# Series and parallel bounds on the threshold of a patchy gate

A gate made of patches with different work functions gives the channel beneath it a local threshold voltage $V(\mathbf r)$ that changes from patch to patch. The drain current defines a single effective threshold $V_{\mathrm{eff}}$. The area fractions of the patches fix an interval for $V_{\mathrm{eff}}$, and their arrangement fixes its place in that interval. At each **Predict**, settle on an answer before reading on.

## The model

The channel is a sheet of electrons on the rectangle $0\le x\le L$, $0\le y\le W$. The source lies along $x=0$ and the drain along $x=L$. No current crosses the side edges $y=0$ and $y=W$. Angle brackets denote the area mean,

$$\langle f\rangle=\frac{1}{LW}\int f\,dA .$$

With $q$ the positive elementary charge, $k$ the Boltzmann constant, $T$ the temperature and $m$ the slope factor, define

$$u=\frac{kT}{q},\qquad v=mu=\frac{mkT}{q}.$$

Four premises are used.

1. **Local gate control.** At gate voltage $V_G$ the surface potential, measured from its value at threshold, is $\psi(\mathbf r)=[V_G-V(\mathbf r)]/m$. The map $V(\mathbf r)$ is bounded and piecewise smooth. The factor $m\ge1$ is a constant.
2. **Subthreshold at every point.** The electrons are nondegenerate, with sheet density $n=n_0\exp[(\psi-\phi)/u]$, where $\phi$ is their quasi-Fermi potential and $n_0$ is a constant. Neither their charge nor the drain bias alters $\psi$.
3. **Steady drift and diffusion.** The mobility $\mu$ is uniform, the diffusion coefficient is $\mu u$ by the Einstein relation, and there is no generation or recombination.
4. **Small drain bias.** The contacts hold $\phi=0$ at the source and $\phi=U$ at the drain, with $0<U\ll u$. The current is taken to first order in $U$.

The vector $\mathbf J$ is $q$ times the electron flux per unit width, so it points along the electron flow, opposite to the conventional current. Both $\phi$ and the normal component of $\mathbf J$ are continuous at patch boundaries. The drain current is $I=\int_0^W J_x\,dy$, and the conductance is $G=I/U$.

## Problem 1. From a threshold map to a conductance map

Show that the channel obeys Ohm's law with a local sheet conductance $\sigma(\mathbf r)$. Use it to define an effective threshold that does not depend on $V_G$.

**Solution.** Electrons drift towards higher $\psi$ and diffuse towards lower $n$, so

$$\mathbf J=q\mu\,(n\nabla\psi-u\nabla n).$$

> **Predict.** The surface potential changes at each patch boundary. Does $\nabla\psi$ survive when drift and diffusion are added?

It cancels. Premise 2 gives $u\nabla n=n(\nabla\psi-\nabla\phi)$, and therefore $\mathbf J=q\mu n\nabla\phi$. The gradient $\nabla\phi$ is already of first order in $U$, so $n$ may be evaluated at $\phi=0$. With $\sigma_0=q\mu n_0$,

$$\mathbf J=\sigma\nabla\phi,\qquad \nabla\cdot\mathbf J=0,\qquad \sigma(\mathbf r)=\sigma_0\exp\frac{V_G-V(\mathbf r)}{v}. \tag{1}$$

These equations and the boundary conditions determine $\phi$. Indeed, the difference $\chi$ of two solutions vanishes on both contacts, so the divergence theorem gives $\int\sigma|\nabla\chi|^2dA=0$, and hence $\chi=0$.

A uniform sheet has $G=(W/L)\sigma$. Define $\sigma_{\mathrm{eff}}$ and $V_{\mathrm{eff}}$ as the values for the uniform sheet that carries the same current as the patchy one:

$$G=\frac WL\,\sigma_{\mathrm{eff}},\qquad \sigma_{\mathrm{eff}}=\sigma_0\exp\frac{V_G-V_{\mathrm{eff}}}{v}. \tag{2}$$

A change of $V_G$ multiplies $\sigma$ by the same factor at every point. It leaves $\phi$ unchanged and multiplies $G$ by that factor. Thus $V_{\mathrm{eff}}$ is independent of $V_G$: the patches shift the curve of $\ln I$ against $V_G$ rigidly, and the swing remains $v\ln10$ per decade of current.

## Problem 2. Two kinds of stripes

Find $V_{\mathrm{eff}}$ for (a) stripes along the current, $V=V(y)$, and (b) stripes across the current, $V=V(x)$.

**Solution.**

> **Predict.** In one case the gradient of $\phi$ is uniform, and in the other the current density is uniform. Which is which?

(a) Each stripe joins source to drain and carries the full bias. Try $\phi=Ux/L$. Then $\mathbf J=\sigma(y)(U/L)\,\mathbf e_x$, where $\mathbf e_x$ is the unit vector along $x$. This current has no divergence and crosses neither a side edge nor a stripe boundary, so it is the solution. Integration over $y$ gives $I=(W/L)\langle\sigma\rangle U$. The stripes conduct in parallel, and $\sigma_{\mathrm{eff}}=\langle\sigma\rangle$. Insert this in (2) and cancel $\sigma_0e^{V_G/v}$. The effective threshold is

$$V_\parallel=-v\ln\left\langle e^{-V/v}\right\rangle. \tag{3}$$

(b) Each stripe carries the full current. Try $\mathbf J=(I/W)\,\mathbf e_x$, which has no divergence. It derives from a potential $\phi(x)$ with $d\phi/dx=I/[W\sigma(x)]$. Integration over $x$ gives $U=(L/W)\langle1/\sigma\rangle I$. The stripes conduct in series, and $\sigma_{\mathrm{eff}}=1/\langle1/\sigma\rangle$. The effective threshold is

$$V_\perp=v\ln\left\langle e^{V/v}\right\rangle. \tag{4}$$

The mean in (3) gives more weight to low local thresholds, and the mean in (4) gives more weight to high ones. Both can be formed for any map, striped or not. From here on $V_\parallel$ and $V_\perp$ denote these two expressions for whatever map is under discussion.

## Problem 3. A ceiling on the conductance

Show that an arbitrary map has $\sigma_{\mathrm{eff}}\le\langle\sigma\rangle$, and find the maps for which equality holds.

**Solution.** First prepare an identity. Let $\mathbf K$ be any flow that has no divergence, has a continuous normal component at patch boundaries and does not cross the side edges. Let $I_K$ be its total flow from source to drain. Let $f$ be any continuous, piecewise smooth function equal to $0$ on the source and $U$ on the drain.

Since $\mathbf K\cdot\nabla f=\nabla\cdot(f\mathbf K)$, the divergence theorem turns the area integral into boundary terms. The terms on the two sides of each patch boundary cancel. The side edges contribute nothing because no flow crosses them, and the source contributes nothing because $f=0$ there. The drain term remains:

$$\int\mathbf K\cdot\nabla f\,dA=U I_K. \tag{5}$$

With the true current $\mathbf K=\mathbf J$ and the true potential $f=\phi$, this is the dissipated power:

$$\int\sigma|\nabla\phi|^2dA=\int\frac{|\mathbf J|^2}{\sigma}\,dA=UI. \tag{6}$$

In particular $I>0$.

> **Predict.** An inequality follows from an integral that cannot be negative. Which squared difference vanishes for stripes along the current?

It is the difference between the true gradient and the uniform gradient of Problem 2(a). Weight its square with $\sigma$ and expand:

$$0\le\int\sigma\left|\nabla\phi-\frac UL\mathbf e_x\right|^2dA=\int\sigma|\nabla\phi|^2dA-2\int\mathbf J\cdot\frac UL\mathbf e_x\,dA+\frac{U^2}{L^2}\int\sigma\,dA.$$

The first integral on the right is $UI$ by (6). The second is also $UI$, by (5) with $\mathbf K=\mathbf J$ and $f=Ux/L$. The last term is $U^2(W/L)\langle\sigma\rangle$. Hence

$$0\le U^2\frac WL\langle\sigma\rangle-UI.$$

Divide by $U^2W/L$ and use (2):

$$\sigma_{\mathrm{eff}}\le\langle\sigma\rangle. \tag{7}$$

Equality requires the squared difference to vanish, so that $\nabla\phi=(U/L)\,\mathbf e_x$ throughout. Current conservation then requires $\sigma$ to be independent of $x$. Together with Problem 2(a), this shows that equality holds if and only if the map consists of stripes along the current.

## Problem 4. A floor on the conductance, and the threshold bounds

Show that $\sigma_{\mathrm{eff}}\ge1/\langle1/\sigma\rangle$. Then turn both inequalities into bounds on $V_{\mathrm{eff}}$.

**Solution.**

> **Predict.** Problem 3 compared gradients with the weight $\sigma$. What should be compared now, and with what weight?

Compare the true current with the uniform current of Problem 2(b), using the weight $1/\sigma$ that appears in (6):

$$0\le\int\frac1\sigma\left|\mathbf J-\frac IW\mathbf e_x\right|^2dA=\int\frac{|\mathbf J|^2}{\sigma}\,dA-2\int\frac IW\mathbf e_x\cdot\nabla\phi\,dA+\frac{I^2}{W^2}\int\frac{dA}{\sigma}.$$

The first integral on the right is $UI$ by (6). The second is $UI$ by (5), now with $\mathbf K=(I/W)\,\mathbf e_x$ and $f=\phi$. The last term is $I^2(L/W)\langle1/\sigma\rangle$. Hence

$$0\le I^2\frac LW\left\langle\frac1\sigma\right\rangle-UI.$$

Divide by $I^2L/W$ to obtain $1/\sigma_{\mathrm{eff}}\le\langle1/\sigma\rangle$, that is,

$$\sigma_{\mathrm{eff}}\ge\frac{1}{\langle1/\sigma\rangle}. \tag{8}$$

Equality requires $\mathbf J=(I/W)\,\mathbf e_x$ throughout. Then $\partial\phi/\partial y=0$, so $\phi$ is a function of $x$, and so is $\sigma=J_x/(d\phi/dx)$. Together with Problem 2(b), this shows that equality holds if and only if the map consists of stripes across the current.

> **Predict.** Does the ceiling on the conductance become the upper or the lower bound on the threshold?

It becomes the lower bound, because $V_{\mathrm{eff}}=V_G-v\ln(\sigma_{\mathrm{eff}}/\sigma_0)$ falls as $\sigma_{\mathrm{eff}}$ rises. Inequalities (7) and (8) therefore give

$$\boxed{\,-v\ln\left\langle e^{-V/v}\right\rangle\;\le\;V_{\mathrm{eff}}\;\le\;v\ln\left\langle e^{V/v}\right\rangle\,} \tag{9}$$

Under premises 1 to 4 this holds for every map and every ratio $W/L$. Stripes along the current reach the lower bound, and stripes across it reach the upper bound. Any set of area fractions can be laid out as stripes in either direction, so no narrower interval can be deduced from the area fractions alone.

## Problem 5. How wide is the interval?

(a) Place the area mean $\bar V=\langle V\rangle$ relative to the bounds, and expand the bounds for small contrast. (b) Evaluate them for a gate with threshold $V_1+\Delta$ on a fraction $p$ of its area and $V_1$ on the rest, where $\Delta>0$ and $0<p<1$.

**Solution.** (a) Jensen's inequality for the convex exponential reads $\langle e^z\rangle\ge e^{\langle z\rangle}$. Taking $z=-V/v$ gives $V_\parallel\le\bar V$, and taking $z=V/v$ gives $V_\perp\ge\bar V$. A mean also lies between the least and the greatest of the values averaged, so

$$V_{\min}\le V_\parallel\le\bar V\le V_\perp\le V_{\max}. \tag{10}$$

Write $V=\bar V+\delta$, with $\langle\delta\rangle=0$. Expansion of the exponential gives

$$\left\langle e^{\pm\delta/v}\right\rangle=1+\frac{\langle\delta^2\rangle}{2v^2}\pm\frac{\langle\delta^3\rangle}{6v^3}+\dots$$

Take the logarithm and multiply by $\pm v$. Through third order in $\delta/v$,

$$V_\parallel\simeq\bar V-\frac{\langle\delta^2\rangle}{2v}+\frac{\langle\delta^3\rangle}{6v^2},\qquad V_\perp\simeq\bar V+\frac{\langle\delta^2\rangle}{2v}+\frac{\langle\delta^3\rangle}{6v^2}. \tag{11}$$

Neither bound has a term linear in $\delta$. To first order in the contrast, every arrangement therefore has $V_{\mathrm{eff}}=\bar V$. The arrangement enters at second order, where the interval has width $\langle\delta^2\rangle/v$.

(b) Let $\lambda=e^{\Delta/v}$, the ratio of the sheet conductances of the low-threshold and high-threshold patches. Equations (3) and (4) become

$$V_\parallel=V_1-v\ln\left(1-p+\frac p\lambda\right),\qquad V_\perp=V_1+v\ln\left(1-p+p\lambda\right). \tag{12}$$

The product of the two arguments is $1+p(1-p)(\lambda+\lambda^{-1}-2)$, and $\lambda+\lambda^{-1}-2=4\sinh^2(\Delta/2v)$. The width is thus

$$V_\perp-V_\parallel=v\ln\left[1+4p(1-p)\sinh^2\frac{\Delta}{2v}\right]. \tag{13}$$

It is unchanged when $p$ is replaced by $1-p$, and it is greatest at $p=1/2$. By (2), the square bracket is the ratio of the currents of the two striped gates at equal gate voltage and drain bias.

> **Predict.** Let $\Delta/v$ grow at fixed $p$. Do the bounds follow the area mean $V_1+p\Delta$?

They do not. In (12), $p/\lambda$ tends to zero, and $1-p+p\lambda=\lambda\,[p+(1-p)/\lambda]$. Therefore

$$V_\parallel-V_1\to-v\ln(1-p),\qquad V_\perp-(V_1+\Delta)\to v\ln p. \tag{14}$$

The lower bound stays within a fixed distance of the low threshold, and the upper bound stays within a fixed distance of the high threshold. The area fractions enter these distances through logarithms.

## Problem 6. An arrangement inside the interval

Take a square gate, $L=W$, and a constant voltage $V_c$. Define the dual device by the map $V'=2V_c-V$, with contacts on the edges $y=0$ and $y=W$ and with the other two edges insulating. Relate its threshold $V'_{\mathrm{eff}}$ to $V_{\mathrm{eff}}$. Then find the threshold of a checkerboard with an even number of squares along each side.

**Solution.** Let $\sigma_c=\sigma_0e^{(V_G-V_c)/v}$. By (1), the dual device has $\sigma'=\sigma_c^2/\sigma$.

The original current has no divergence, so it can be written with a stream function $s$:

$$J_x=\frac{\partial s}{\partial y},\qquad J_y=-\frac{\partial s}{\partial x}.$$

No current crosses the side edges, so $s$ is constant along each of them. Choose $s=0$ at $y=0$. Then $s=I$ at $y=W$.

> **Predict.** The function $s$ is constant on the two edges that are the contacts of the dual device. What part can it play there?

It can serve as the potential. Put $\phi'=s/\sigma_c$, which corresponds to a bias $I/\sigma_c$ in the linear problem (1). The associated current is

$$\mathbf J'=\sigma'\nabla\phi'=\frac{\sigma_c}{\sigma}\,(-J_y,\;J_x)=\sigma_c\left(-\frac{\partial\phi}{\partial y},\;\frac{\partial\phi}{\partial x}\right).$$

This current has no divergence. Its component normal to any line is proportional to the derivative of $\phi$ along that line. That component is therefore continuous at patch boundaries, and it vanishes on $x=0$ and $x=L$, where $\phi$ is constant. So $\phi'$ solves the dual problem.

The total dual current is $\int_0^LJ'_y\,dx=\sigma_cU$. Division by the bias gives $G'=\sigma_c^2U/I=\sigma_c^2/G$. For a square gate, (2) turns $GG'=\sigma_c^2$ into

$$V_{\mathrm{eff}}+V'_{\mathrm{eff}}=2V_c. \tag{15}$$

For the two-valued gate choose $V_c=V_1+\Delta/2$, so that the dual map exchanges the two kinds of patch. Stripes along the current with fraction $p$ become stripes across the current with fraction $1-p$. Equation (15) then requires $V_\parallel(p)+V_\perp(1-p)=2V_1+\Delta$, which (12) satisfies.

On a checkerboard with an even number of squares per side, a quarter turn also exchanges the two kinds of patch. The dual device is then the original device turned through a right angle, so $V'_{\mathrm{eff}}=V_{\mathrm{eff}}$ and

$$V_{\mathrm{eff}}=V_1+\frac\Delta2. \tag{16}$$

Now let each square of the grid be high or low independently, with probability $1/2$. All maps are equally likely, and an exchange followed by a quarter turn carries the set of maps one-to-one onto itself. By (15), the distribution of $V_{\mathrm{eff}}$ is symmetric about $V_1+\Delta/2$, which is therefore its ensemble mean. Each sample obeys (12) as a pair of bounds, with its own fraction $p$.

## Problem 7. A TiN gate

A square TiN gate at 300 K has two kinds of patch whose local thresholds differ by $\Delta=$ 0.2 V. Model it by premises 1 to 4, with an assumed slope factor $m=$ 1.2 and assumed high-threshold fractions $p=$ 0.1, 0.5 and 0.9. The results below belong to this model gate.

(a) Find the bounds for each fraction. (b) At $p=1/2$, compare the two striped gates with the checkerboard, and test the expansion (11). (c) In a gate that otherwise has the high threshold, find the area fraction of a low-threshold stripe along the current that lowers $V_{\mathrm{eff}}$ by $\Delta/2$. Find the effect of the same area laid across the current.

**Solution.** (a) The voltage scales are $u=$ 25.9 mV and $v=$ 31.0 mV, and the swing is 71.4 mV per decade. The reduced contrast is $\Delta/v=$ 6.45, so the two kinds of patch differ in sheet conductance by a factor $\lambda=$ 631.

> **Predict.** Use (14) at $p=1/2$. How far is each bound from the nearer of the two local thresholds?

The limiting distance is $v\ln2=$ 21.50 mV. The full expressions (12) give 21.45 mV for each bound. For the three fractions, (12) and (13) give the following values, all in mV.

| $p$ | $V_\parallel-V_1$ | $\bar V-V_1$ | $V_\perp-V_1$ | $V_\perp-V_\parallel$ |
|---|---|---|---|---|
| 0.1 | 3.26 | 20 | 129 | 126 |
| 0.5 | 21.5 | 100 | 179 | 157 |
| 0.9 | 71.0 | 180 | 197 | 126 |

The first and last rows have the same width, as the symmetry of (13) requires.

(b) At $p=1/2$ the three gates contain equal areas of the two kinds of patch. Measured from $V_1$, their thresholds are 21.5 mV for stripes along the current, 100 mV for the checkerboard by (16), and 179 mV for stripes across the current. Turning the stripes through a right angle changes the current by the bracket in (13), which is here

$$\frac{I_\parallel}{I_\perp}=\cosh^2\frac{\Delta}{2v}.$$

Its value is 158.

> **Predict.** Can the small-contrast expansion (11) reproduce these bounds?

At $p=1/2$ the deviations are $\delta=\pm\Delta/2$, so $\langle\delta^2\rangle=\Delta^2/4$ and $\langle\delta^3\rangle=0$. The expansion would put the bounds at −61.2 mV and 261 mV from $V_1$. Both lie outside the range from $0$ to $\Delta$ that (10) allows. At this contrast the expansion fails, and the bounds must be taken from (12).

How does the interval open as the contrast grows, and where does the expansion stop following it? The plot shows the bounds (12), their expansions (11) and the checkerboard threshold (16) against $\Delta$, at fixed $p=1/2$ and $v=$ 31.0 mV. The bounds part quadratically from the checkerboard line and stay close to their expansions up to about $\Delta=2v=$ 62 mV; at larger contrast $V_\parallel-V_1$ levels off towards $v\ln2=$ 21.5 mV and $V_\perp-V_1$ approaches $\Delta-v\ln2$, while the expansions bend away.

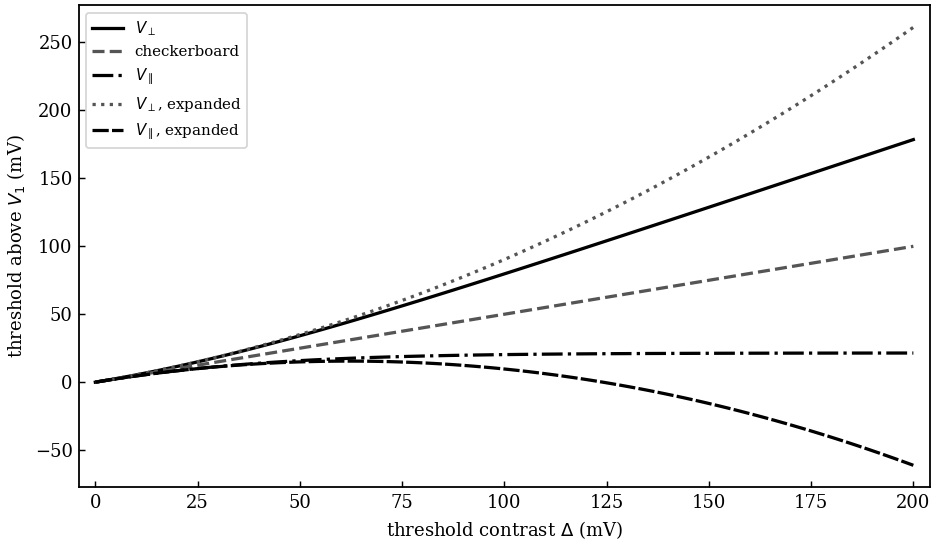

(c) Let $\eta=1-p$ be the low-threshold fraction. By (12), the condition $V_\parallel=V_1+\Delta/2$ reads

$$\eta+\frac{1-\eta}{\lambda}=\frac{1}{\sqrt\lambda}.$$

> **Predict.** The area mean would need $\eta=1/2$ to fall by $\Delta/2$. Does the stripe need more or less?

It needs less. Solving the linear equation gives

$$\eta=\frac{\sqrt\lambda-1}{\lambda-1}=\frac{1}{1+\sqrt\lambda},$$

which is 3.83 percent of the gate area. Laid across the current, the same area lowers the threshold from $V_1+\Delta$ by

$$V_1+\Delta-V_\perp=-v\ln\left(1-\eta+\frac\eta\lambda\right),$$

which is 1.21 mV, while the area mean falls by $\eta\Delta=$ 7.66 mV. By (9), every arrangement of this low-threshold area lowers the threshold of the model TiN gate by an amount between 1.21 mV, reached by a stripe across the current, and 100 mV, reached by a stripe along it.